\section{Inferring the capacity limit of a ring WDM link}

A co-packaged ring WDM link, centred near 1310 nm, shares one bus between $N$ channels of equal bit rate $B$. Its aggregate rate $C=NB$ is limited by the optical span and by the total launch power. Given the span and the launch-power cap, both limits can be inferred from readings on single channels.

\subsection{Model and conventions}

Each channel occupies a slot of width $sB$, and the $N$ slots must fit into the usable span $F$. A bit counts as a pure number, so $s$ is dimensionless. The receiver needs the average optical power $kB^m$, with $m>1$. The loss factor $A$ is launched power divided by received power and is the same for all channels. The total launch power may not exceed $P$. Hence
\begin{equation}
NsB\le F,\qquad NAkB^m\le P .
\end{equation}
Solving each condition for $C=NB$ gives
\begin{equation}
C\le\min\left(\frac{F}{s},\;\frac{P}{AkB^{m-1}}\right).
\end{equation}
The first bound does not depend on $B$. The second falls as $B$ rises, because $m>1$. They are equal at
\begin{equation}
B_*=\left(\frac{Ps}{kAF}\right)^{1/(m-1)} .
\end{equation}
The link therefore carries at most $F/s$, and it can reach this ceiling only if $B\le B_*$. Since $N$ is a whole number, reaching it also requires $F/(sB)$ to be whole. For $B>B_*$ the power bound can be written as
\begin{equation}
C\le\frac{F}{s}\left(\frac{B_*}{B}\right)^{m-1}.
\end{equation}

\subsection{The problem}

The usable span runs from 1305 nm to 1315 nm in vacuum wavelength, the loss is 8 dB, and the launch-power cap is 8 mW. These values are taken as exact. At four channel rates $B_i$, an experiment records the smallest workable slot width $d_i$ and the smallest launch power per channel $q_i$ that meets the error-rate target. The readings below are made for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
\hline
$B_i$ (Gb/s) & $d_i$ (GHz) & $q_i$ (mW)\\
\hline
16 & 40.5 & 0.143\\
32 & 79.1 & 0.392\\
64 & 163 & 1.16\\
128 & 318 & 3.17\\
\hline
\end{tabular}
\end{center}

The readings have independent errors. The relative standard error is $\sigma_d=$ 2\% for each slot width and $\sigma_q=$ 3\% for each launch power. Find $s$, $m$, $k$, the ceiling $F/s$ and the rate $B_*$, with their standard errors.

\subsection{Step 1: fit the logarithms}

The model predicts $q_i=AkB_i^m$. Let $B_0=(B_1B_2B_3B_4)^{1/4}$ be the geometric mean rate, and define
\begin{equation}
x_i=\ln\frac{B_i}{B_0},\qquad q_0=AkB_0^m .
\end{equation}
The prediction becomes a straight line,
\begin{equation}
\ln q_i=\ln q_0+m x_i ,
\end{equation}
where powers inside a logarithm are measured in a fixed unit. To first order, the relative error of a reading is the absolute error of its logarithm, so all four points have equal weight. Because $\sum_i x_i=0$, the least-squares equations separate:
\begin{equation}
q_0=(q_1q_2q_3q_4)^{1/4},\qquad
m=\frac{\sum_i x_i\ln(q_i/q_0)}{\sum_i x_i^2}.
\end{equation}
The rates double from row to row. Thus $x_i$ takes the values $-3,-1,1,3$ times $\tfrac12\ln2$, and $\sum_i x_i^2=5\ln^2 2$. The standard errors are
\begin{equation}
\sigma_{\ln q_0}=\frac{\sigma_q}{2},\qquad
\sigma_m=\frac{\sigma_q}{\sqrt5\,\ln2},
\end{equation}
and the errors of $\ln q_0$ and $m$ are uncorrelated.

For the slot widths the model is $d_i=sB_i$. The same weighting gives
\begin{equation}
s=\left(\prod_{i=1}^4\frac{d_i}{B_i}\right)^{1/4},\qquad
\sigma_{\ln s}=\frac{\sigma_d}{2}.
\end{equation}

The data yield $B_0=$ 45.3 Gb/s and $q_0=$ 0.674 mW, together with
\begin{equation}
m=1.498\pm0.019,\qquad s=2.508\pm0.025.
\end{equation}
An exponent of $3/2$ lies within one standard error of the fitted $m$. Every reading in the table agrees with its fitted law to within one standard error of that reading.

\subsection{Step 2: extract the receiver coefficient}

The unit of $k$ depends on $m$, so it is clearer to quote the sensitivity at the reference rate $B_u=1$ Gb/s:
\begin{equation}
kB_u^m=\frac{q_0}{A}\left(\frac{B_u}{B_0}\right)^m .
\end{equation}
With $A=10^{L/10}$ and $L$ the loss in dB, $A=$ 6.31 and $kB_u^m=$ 0.354 $\mu$W. Taking the logarithm and using the uncorrelated errors of $q_0$ and $m$ gives
\begin{equation}
\sigma_{\ln k}^2=\sigma_{\ln q_0}^2+\left(\ln\frac{B_0}{B_u}\right)^2\sigma_m^2 ,
\end{equation}
where $\sigma_{\ln k}$ denotes the relative error of $kB_u^m$. It equals 7.5\%, against 1.5\% for $q_0$. The increase comes from extrapolating the fitted line from $B_0$ to $B_u$.

\subsection{Step 3: find the ceiling and the crossover}

The span in frequency is $F=c/\lambda_1-c/\lambda_2=$ 1.75 THz, where $\lambda_1<\lambda_2$ are its edges. The ceiling is
\begin{equation}
\frac{F}{s}=696\ \text{Gb/s},
\end{equation}
with a relative standard error of 1.0\%.

For the crossover, insert $kA=q_0/B_0^m$ into the expression for $B_*$:
\begin{equation}
B_*=B_0\left(\frac{PsB_0}{Fq_0}\right)^{1/(m-1)} .
\end{equation}
The result is $B_*=$ 26.9 Gb/s. The loss $A$ has cancelled, because the readings $q_i$ are launch powers and already contain it. With these readings, an error in the stated loss would change the inferred $k$ but not $B_*$.

\subsection{Step 4: carry the errors through}

Write $u=\ln(B_*/B_0)$. Differentiating $(m-1)u=\ln[PsB_0/(Fq_0)]$ gives
\begin{equation}
\delta\ln B_*=\frac{\delta\ln s-\delta\ln q_0-u\,\delta m}{m-1}.
\end{equation}
The three errors on the right are uncorrelated, so
\begin{equation}
\sigma_{\ln B_*}=\frac{\sqrt{\sigma_{\ln s}^2+\sigma_{\ln q_0}^2+u^2\sigma_m^2}}{m-1}.
\end{equation}
This amounts to 4.2\%, or 1.1 Gb/s. The divisor $m-1$ amplifies the errors of the readings whenever $1<m<2$.

The pair $(k,m)$ must not be treated as independent. Its errors are correlated, since the same $\delta m$ enters $\ln k$ with the factor $-\ln(B_0/B_u)$. Dropping that correlation would replace $\sigma_{\ln q_0}$ by $\sigma_{\ln k}$ and $u$ by $\ln(B_*/B_u)$ in the last formula. The stated error of $B_*$ would then be 20\%, which is too large. Reporting $(q_0,m)$ at the mean rate $B_0$ avoids this mistake.

\subsection{Step 5: choose a channel count}

Suppose 32 channels fill the span. Each then runs at
\begin{equation}
B_N=\frac{F}{sN}=21.8\ \text{Gb/s}.
\end{equation}
This lies below $B_*$, so the ceiling is reached. The total launch power needed is
\begin{equation}
P_N=P\left(\frac{B_N}{B_*}\right)^{m-1}=7.20\ \text{mW}.
\end{equation}

The margin must allow for $s$ entering both rates. Since $\delta\ln B_N=-\delta\ln s$, the coefficient of $\delta\ln s$ in $\delta\ln(B_N/B_*)$ is $-1-1/(m-1)=-m/(m-1)$. Therefore
\begin{equation}
\sigma_{\ln(B_N/B_*)}=\frac{\sqrt{m^2\sigma_{\ln s}^2+\sigma_{\ln q_0}^2+u^2\sigma_m^2}}{m-1}.
\end{equation}
The logarithmic distance $\ln(B_*/B_N)$ is 4.5 of these standard errors, so the choice is safe at the level of three standard errors.

At 64 Gb/s per channel, by contrast, the power cap lowers the bound on the aggregate rate to 452 Gb/s. Within this model, the inferred $B_*$ separates channel rates that can use the whole span from rates at which the power cap leaves part of it empty.

The aggregate rate $C$ allowed by each of the two bounds is plotted against the channel rate $B$, with the span from 1305 nm to 1315 nm, the launch-power cap of 8 mW and the fitted $s$, $m$ and $q_0$ held fixed. The lower curve sets the limit: it is the flat span bound to the left of $B_*$ and the falling power bound to the right.

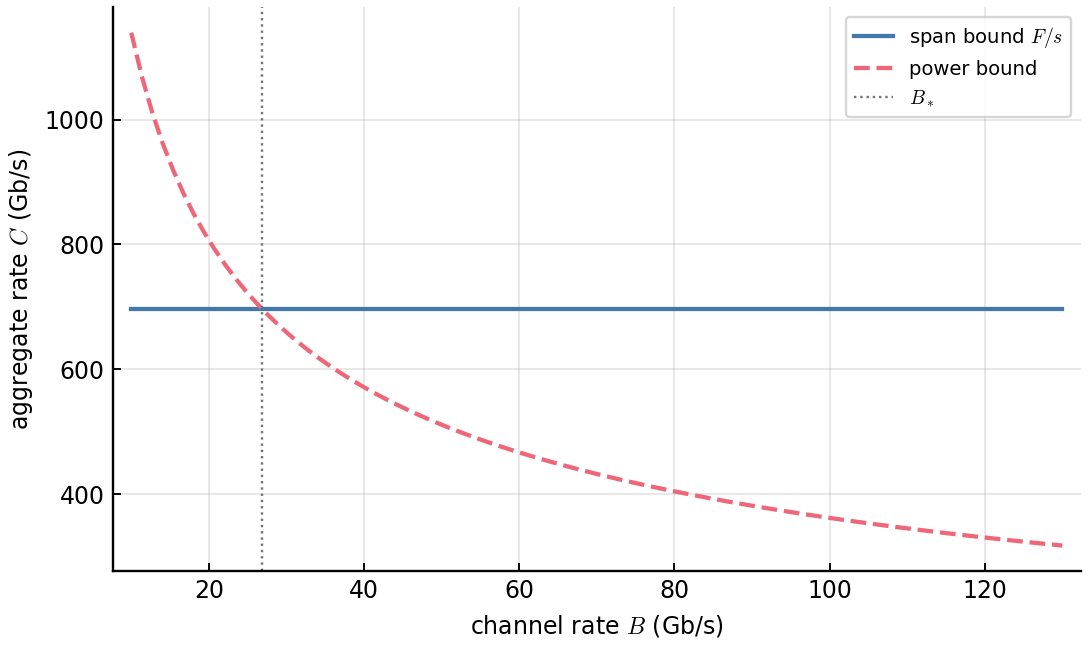

